\section*{Premises and conventions}

A film of immersion water that is left on a wafer and evaporates there takes its latent heat from the wafer. The wafer cools and contracts, and a pattern exposed in the contracted state is misplaced relative to the layer beneath it. We derive this overlay error in three steps: from film thickness to temperature, from temperature to displacement, and from displacement to overlay.

The wafer is a disc of thickness $H$. The coordinate $z$ runs from the back face, $z=0$, to the front face, $z=H$, and $r$ is the distance of a material point from the wafer axis at the reference temperature $T_0$. The temperature change is $\theta=T-T_0$, so cooling means $\theta<0$. The radial displacement $u$ is positive outward. The overlay error $\delta$ is the radial position of a feature in the second layer minus that of its partner in the first layer, both measured on the wafer at $T_0$. The premises are as follows.

\begin{enumerate}
\item \textbf{Film.} At time $t=0$ a water film of uniform thickness $h$ covers the front face, and film and wafer are at $T_0$. The water has constant density $\rho_w$ and constant latent heat of vaporisation $L_v$ per unit mass. Resist and other coatings are omitted.
\item \textbf{Evaporation.} The film evaporates at constant pressure with a mass flux $j(t)\geq 0$ that is the same at every point of the face. It is gone at the time $t_e$.
\item \textbf{Heat supply.} The wafer supplies all the latent heat. No heat enters from a chuck, from the surrounding gas or from the exposure light, and the film has no heat capacity of its own.
\item \textbf{Wafer.} The wafer is a linearly elastic cubic crystal with a $(001)$ face. Its density $\rho_s$, specific heat $c_s$, thermal conductivity $k_s$ and linear expansion coefficient $\alpha_s>0$ are constant. Strains are small, and the deformation does not act back on the temperature.
\item \textbf{Support.} The wafer is free: no force acts on its faces, on its rim or in its volume, and it is in mechanical equilibrium at each instant. Its centre stays on the scanner axis and does not rotate.
\item \textbf{Imaging.} The first layer was printed without error at $T_0$. Each point of the second layer is exposed at one instant, and a change in the height of the surface does not shift the image sideways.
\end{enumerate}

\section*{From film thickness to mean temperature}

Let $h_e(t)$ be the thickness of water that has evaporated by the time $t$. Conservation of mass gives
\begin{equation}
\rho_w h_e(t)=\int_0^t j(t')\,dt',\qquad h_e(t_e)=h .
\label{eq:mass}
\end{equation}
Each unit mass that evaporates absorbs the heat $L_v$. The film stores no heat, so the heat flux leaving the front face of the wafer is $q(t)=L_v\,j(t)$. The total heat removed per unit area is therefore
\begin{equation}
Q=\int_0^{t_e} q\,dt=\rho_w L_v h .
\label{eq:Q}
\end{equation}

The flux is uniform over the face and the rim is insulated, so the temperature is a function of $z$ and $t$ and does not vary across the wafer. Fourier's law and conservation of energy give the heat equation and its boundary conditions:
\begin{equation}
\rho_s c_s\frac{\partial\theta}{\partial t}=k_s\frac{\partial^2\theta}{\partial z^2},
\qquad
\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=0,
\qquad
-k_s\left.\frac{\partial\theta}{\partial z}\right|_{z=H}=q .
\label{eq:heat}
\end{equation}
The last condition states that heat flows in the $+z$ direction, out of the wafer, when $q$ is positive.

Define the mean temperature change and the heat capacity per unit area by
\begin{equation}
\bar\theta(t)=\frac{1}{H}\int_0^H\theta\,dz,\qquad C_A=\rho_s c_s H .
\label{eq:mean}
\end{equation}
Integrate the heat equation over the thickness. The left side becomes $C_A\,d\bar\theta/dt$. The right side becomes the difference of $k_s\,\partial\theta/\partial z$ between the two faces, which the boundary conditions fix as $-q$. Hence $C_A\,d\bar\theta/dt=-q$. Integrating in time from $\bar\theta(0)=0$ and using Eq.~\eqref{eq:mass} gives
\begin{equation}
\bar\theta(t)=-\frac{\rho_w L_v\,h_e(t)}{C_A}.
\label{eq:meanT}
\end{equation}
Once the film is gone, the mean temperature change has reached its final value
\begin{equation}
\Delta T=-\frac{Q}{C_A}=-\frac{\rho_w L_v h}{\rho_s c_s H}.
\label{eq:dT}
\end{equation}
Neither the conductivity nor the history $j(t)$ appears here. Under premise 3, slow and fast drying of the same film thus give the same final temperature. The wafer diameter is absent as well, because the heat removed and the heat capacity are both proportional to the area.

\section*{The temperature becomes uniform}

The heat leaves through one face, so during drying the temperature varies with depth. To follow this variation, expand it in the cosine series
\begin{equation}
\theta=\bar\theta+\sum_{n=1}^{\infty}a_n(t)\cos\frac{n\pi z}{H},
\qquad
a_n=\frac{2}{H}\int_0^H\theta\cos\frac{n\pi z}{H}\,dz .
\label{eq:series}
\end{equation}
Multiply the heat equation by $(2/H)\cos(n\pi z/H)$ and integrate over $z$. Two integrations by parts turn the right side into $-k_s(n\pi/H)^2a_n$ plus a boundary term from the front face, $-2(-1)^n q/H$. Division by $\rho_s c_s$ gives
\begin{equation}
\frac{da_n}{dt}=-\frac{n^2}{\tau}\,a_n-\frac{2(-1)^n q}{C_A},
\qquad
\tau=\frac{\rho_s c_s H^2}{\pi^2k_s}.
\label{eq:modes}
\end{equation}
After drying, $q=0$, and each amplitude decays as $\exp[-n^2(t-t_e)/\tau]$. The slowest has the time constant $\tau$. For $t-t_e\gg\tau$ the wafer therefore approaches the uniform temperature $T_0+\Delta T$. We call this limit the settled state.

To bound the variation during drying, take a constant evaporation rate, so that $q=Q/t_e$ and $q/C_A=|\Delta T|/t_e$. The solution of Eq.~\eqref{eq:modes} that starts from $a_n(0)=0$ is
\begin{equation}
a_n(t)=-\frac{2(-1)^n}{n^2}\,\frac{\tau}{t_e}\,|\Delta T|\left(1-e^{-n^2t/\tau}\right),
\qquad 0\leq t\leq t_e .
\label{eq:an}
\end{equation}
Neither the cosines nor the last bracket exceed one in magnitude. With $\sum_{n\geq1} n^{-2}=\pi^2/6$ it follows that
\begin{equation}
|\theta-\bar\theta|\leq\frac{\pi^2}{3}\,\frac{\tau}{t_e}\,|\Delta T| .
\label{eq:Tbound}
\end{equation}
The ratio $\tau/t_e$ thus controls how far any depth departs from the mean temperature.

\section*{The heat capacity of the film}

Premise 3 gives the film no heat capacity. To find the size of the term left out, give the water a constant specific heat $c_w$ for this one step, and take film and wafer to share one temperature. Let $s$ be the remaining film thickness. Wafer and film together have the heat capacity $C_A+\rho_w c_w s$ per unit area. A change $ds<0$ removes the heat $-\rho_w L_v\,ds$ from them, so
\begin{equation}
(C_A+\rho_w c_w s)\,d\theta=\rho_w L_v\,ds .
\label{eq:filmbalance}
\end{equation}
Separating the variables and integrating from $s=h$ to $s=0$ gives the final temperature change
\begin{equation}
\Delta T_w=-\frac{L_v}{c_w}\ln(1+\beta)=\Delta T\,\frac{\ln(1+\beta)}{\beta},
\qquad
\beta=\frac{\rho_w c_w h}{C_A}.
\label{eq:film}
\end{equation}
The parameter $\beta$ is the ratio of the initial heat capacity of the film to that of the wafer. For $\beta>0$ the logarithm lies between $\beta-\beta^2/2$ and $\beta$. The heat stored in the film therefore reduces the cooling by a fraction of at most $\beta/2$. The following sections return to premise 3 and use $\Delta T$.

\section*{From temperature to displacement}

In linear thermoelasticity the stress $\sigma_{ij}$ is proportional to the difference between the actual strain $\varepsilon_{kl}$ and the thermal strain. The expansion coefficient is a tensor of second rank, and cubic symmetry makes such a tensor a multiple of the unit tensor $I_{kl}$. With summation over repeated indices, Hooke's law reads
\begin{equation}
\sigma_{ij}=C_{ijkl}\left(\varepsilon_{kl}-\alpha_s\theta\,I_{kl}\right),
\qquad
\varepsilon_{kl}=\frac12\left(\frac{\partial u_k}{\partial x_l}+\frac{\partial u_l}{\partial x_k}\right),
\label{eq:hooke}
\end{equation}
where $C_{ijkl}$ is the positive definite stiffness tensor, $u_k$ is the displacement vector and $x_k$ is the position measured from the centre of the wafer.

In the settled state $\theta=\Delta T$ everywhere. Try the uniform contraction
\begin{equation}
u_k=\alpha_s\,\Delta T\,x_k .
\label{eq:trial}
\end{equation}
Its strain is $\alpha_s\Delta T\,I_{kl}$, so the bracket in Hooke's law vanishes and the stress is zero throughout. Zero stress satisfies the equilibrium condition $\partial\sigma_{ij}/\partial x_j=0$ and leaves every surface free of force. By Kirchhoff's uniqueness theorem, which applies because the stiffness is positive definite, any other solution differs from this one by a rigid motion. Premise 5 excludes such a motion, so Eq.~\eqref{eq:trial} is the solution. Its radial component, combined with Eq.~\eqref{eq:dT}, is
\begin{equation}
u(r)=\alpha_s\,r\,\Delta T=-\frac{\alpha_s\,\rho_w L_v\,h}{\rho_s c_s H}\;r .
\label{eq:u}
\end{equation}
Every point moves toward the centre by an amount proportional to its radius. No elastic constant appears, so the elastic anisotropy of the crystal does not make the displacement depend on direction. The wafer material enters through the single combination $\alpha_s/(\rho_s c_s)$, and the two thicknesses enter through the ratio $h/H$.

\section*{Displacement of the front face during drying}

Before the wafer has settled, the variation of temperature with depth bends it, and the bending adds to the displacement of the face that carries the pattern. For this step we add the premises of thin-plate theory: slopes are small, the stress normal to the faces is zero, the in-plane strain is linear in $z$, and the free rim is represented by zero resultant force and moment.

The fourfold axis of the $(001)$ plate makes the two in-plane directions equivalent. We therefore seek equal strains $e(z)$ and equal stresses $\sigma(z)$ in both:
\begin{equation}
e(z)=e_0+\kappa\left(z-\frac H2\right),
\qquad
\sigma(z)=M\left[e(z)-\alpha_s\theta\right].
\label{eq:plate}
\end{equation}
Here $e_0$ is the strain of the mid-plane, $\kappa$ is the curvature and $M$ is the biaxial modulus. The rim conditions are $\int_0^H\sigma\,dz=0$ and $\int_0^H\sigma\,(z-H/2)\,dz=0$. The integral of $z-H/2$ over the thickness is zero and that of its square is $H^3/12$, so the two conditions separate and $M$ cancels:
\begin{equation}
e_0=\alpha_s\bar\theta,
\qquad
\kappa=\frac{12\,\alpha_s}{H^3}\int_0^H\theta\left(z-\frac H2\right)dz .
\label{eq:e0kappa}
\end{equation}
The mid-plane thus follows the mean temperature at every instant. The front face is displaced radially by $r\,e(H)$, which we write as $m(t)\,r$ with the relative change of scale
\begin{equation}
m(t)=\alpha_s\left[\bar\theta(t)+\theta_b(t)\right],
\qquad
\theta_b=\frac{6}{H^2}\int_0^H\theta\left(z-\frac H2\right)dz .
\label{eq:scale}
\end{equation}

The quantity $\theta_b$ expresses the bending as an equivalent temperature change. To evaluate it, insert the series \eqref{eq:series}. The integral of $(z-H/2)\cos(n\pi z/H)$ over the thickness is $-2H^2/(n\pi)^2$ for odd $n$ and zero for even $n$, so
\begin{equation}
\theta_b=-\frac{12}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{a_n}{n^2}.
\label{eq:thetab}
\end{equation}
At a constant evaporation rate, Eq.~\eqref{eq:an} shows that each odd amplitude lies between zero and $2\tau|\Delta T|/(n^2t_e)$. It stays in this interval as it decays after drying. The sum of $n^{-4}$ over odd $n$ is $\pi^4/96$, and therefore
\begin{equation}
-\frac{\pi^2}{4}\,\frac{\tau}{t_e}\,|\Delta T|\leq\theta_b\leq0 .
\label{eq:bendbound}
\end{equation}
Bending adds to the inward motion of the front face, by at most the fraction $\pi^2\tau/(4t_e)$ of the final displacement. In the settled state $\theta_b$ vanishes and $m=\alpha_s\Delta T$, in agreement with Eq.~\eqref{eq:u}.

\section*{From displacement to overlay}

Let the wafer be aligned at the time $t_a$, when its change of scale is $m_a=m(t_a)$, and exposed at a later time $t_x$, when it is $m_x=m(t_x)$. Suppose that the scanner measures $m_a$ without error and scales the whole second pattern to match. It then places the feature intended for the radius $r$ at the distance $(1+m_a)\,r$ from its axis.

At the moment of exposure, the material point with reference radius $r'$ lies at the distance $(1+m_x)\,r'$. The feature is recorded at the point for which these two distances are equal, and it stays with that point when the wafer returns to $T_0$. Its partner in the first layer is at $r$. The overlay error is therefore
\begin{equation}
\delta=r'-r=\left(\frac{1+m_a}{1+m_x}-1\right)r=\frac{m_a-m_x}{1+m_x}\;r .
\label{eq:overlayfull}
\end{equation}
To first order in the strains the denominator is one. Let $\Delta h=h_e(t_x)-h_e(t_a)$ be the thickness evaporated between alignment and exposure. Equations~\eqref{eq:meanT} and \eqref{eq:scale} then give
\begin{equation}
\delta=\frac{\alpha_s\,\rho_w L_v\,\Delta h}{\rho_s c_s H}\;r
+\alpha_s\left[\theta_b(t_a)-\theta_b(t_x)\right]r .
\label{eq:overlaygeneral}
\end{equation}
At a constant evaporation rate both values of $\theta_b$ lie in the interval \eqref{eq:bendbound}, so the magnitude of the second term is at most $\pi^2\tau|u|/(4t_e)$.

If the wafer is aligned before evaporation begins and exposed in the settled state, then $\Delta h=h$ and both values of $\theta_b$ are zero. Under premises 1 to 6, and to first order in the strain, the overlay error is
\begin{equation}
\boxed{\;\delta(r)=-u(r)=\frac{\alpha_s\,\rho_w L_v\,h}{\rho_s c_s H}\;r\;}
\label{eq:result}
\end{equation}
The overlay error and the displacement have opposite signs. The wafer moves inward under a fixed image, and on rewarming it carries the recorded image outward. The second layer is then too large relative to the first, with the magnification error $\delta/r=-\alpha_s\Delta T$. According to Eq.~\eqref{eq:overlayfull}, the remainder dropped by the first-order step is $m^2r/(1+m)$, with $m=\alpha_s\Delta T$.

Two consequences for alignment follow. First, if alignment and exposure both take place in the settled state, then $m_a=m_x$ and the error vanishes, provided that the scale correction is applied within each exposure field as well as to the field centres. Suppose instead that the centres are corrected and the field image keeps its nominal size. A feature at the vector offset $\boldsymbol{\xi}$ from a field centre $\mathbf{r}_c$ is then projected to $(1+m)\mathbf{r}_c+\boldsymbol{\xi}$ and recorded at the material point $\mathbf{r}_c+\boldsymbol{\xi}/(1+m)$. To first order its error is
\begin{equation}
\boldsymbol{\delta}_{\mathrm{field}}=-\alpha_s\,\Delta T\,\boldsymbol{\xi},
\label{eq:field}
\end{equation}
which is the same in every field and largest at the field corners.

Second, an overlay allowance $\delta_{\max}$ limits the water that may evaporate between alignment and exposure. Setting the first term of Eq.~\eqref{eq:overlaygeneral} equal to the allowance gives the limiting thickness and, at a constant evaporation rate, the corresponding delay during drying:
\begin{equation}
\Delta h_{\max}=\frac{\rho_s c_s H}{\alpha_s\,\rho_w L_v\,r}\;\delta_{\max},
\qquad
\Delta t_{\max}=\frac{\Delta h_{\max}}{h}\;t_e .
\label{eq:budget}
\end{equation}

\section*{Numerical illustration}

Take a water film 200 nm thick on a GaAs wafer 650 $\mu$m thick, and a point at a radius of 75 mm. We represent the wafer by a model cubic crystal and the water by a model liquid that evaporates at a constant rate. All the parameters in the following table are assumed round values, so the results belong to this model and are not measured properties of GaAs or of water.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value\\
\hline
Wafer density & $\rho_s$ & 5300 kg/m$^3$\\
Wafer specific heat & $c_s$ & 330 J/(kg K)\\
Wafer expansion coefficient & $\alpha_s$ & 6 ppm/K\\
Wafer thermal conductivity & $k_s$ & 50 W/(m K)\\
Water density & $\rho_w$ & 1000 kg/m$^3$\\
Latent heat of vaporisation & $L_v$ & 2400 kJ/kg\\
Water specific heat & $c_w$ & 4200 J/(kg K)\\
Drying time & $t_e$ & 20 s\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:Q}, evaporation removes 480 J/m$^2$ from a wafer whose heat capacity per unit area is 1.14 kJ/(m$^2$ K). Equation~\eqref{eq:dT} gives the temperature change
\begin{equation}
\Delta T=-0.422\ \mathrm{K},
\end{equation}
and the wafer changes its scale by $-2.53$ ppm. For alignment before drying and exposure in the settled state, Eqs.~\eqref{eq:u} and \eqref{eq:result} give at the chosen radius
\begin{equation}
u=-190\ \mathrm{nm},\qquad \delta=+190\ \mathrm{nm}.
\end{equation}
Each nanometre of evaporated water thus contributes 0.950 nm of overlay error at this radius.

The settling time constant $\tau$ is 1.50 ms. By Eq.~\eqref{eq:Tbound}, the temperature at any depth stays within 0.104 mK of the mean during drying, and by Eq.~\eqref{eq:bendbound} bending changes the radial displacement of the front face of the thin plate at the chosen radius by at most 0.0351 nm. The heat capacity ratio $\beta$ is 0.0739 percent, so the heat stored in the film would reduce the overlay error by at most 0.0702 nm. The remainder of the first-order step in the strain is 0.481 pm. Each of these three lengths is less than a thousandth of $\delta$.

Finally, set an overlay allowance of 3 nm and an exposure field of 26 mm by 33 mm. The uncorrected error is 63 times the allowance. Aligning in the settled state and correcting the field centres without rescaling the field image leaves, by Eq.~\eqref{eq:field}, an error of 53.2 nm at the field corners, which still exceeds the allowance. With both corrections applied, Eq.~\eqref{eq:budget} permits 3.16 nm of water, or 1.58 percent of the film, to evaporate between alignment and exposure. At the assumed drying rate this amount evaporates in 0.316 s.

Faster and slower drying of the same 200 nm film are compared with the allowance in the figure, which shows the first term of Eq.~\eqref{eq:overlaygeneral} at $r=75$ mm against the delay before exposure, for a wafer aligned at $t_a=0$ and a constant evaporation rate. The error grows in proportion to the delay until the film is gone and then stays at 190 nm, whatever the drying time. Slower drying only postpones the crossing of the allowance, which each curve reaches after 1.58 percent of its drying time.

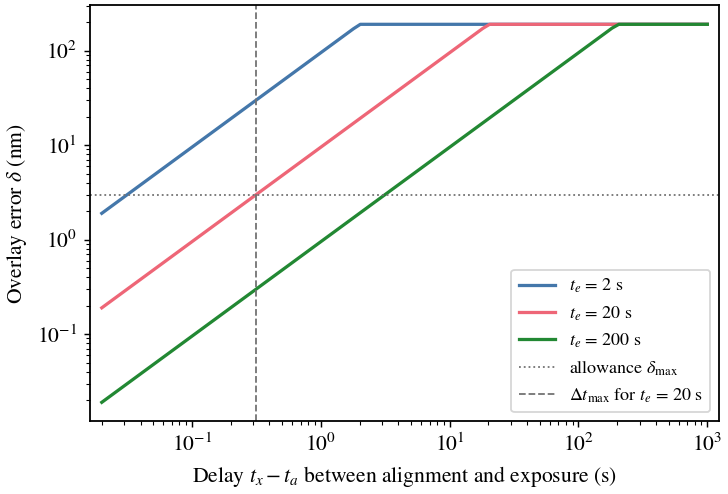

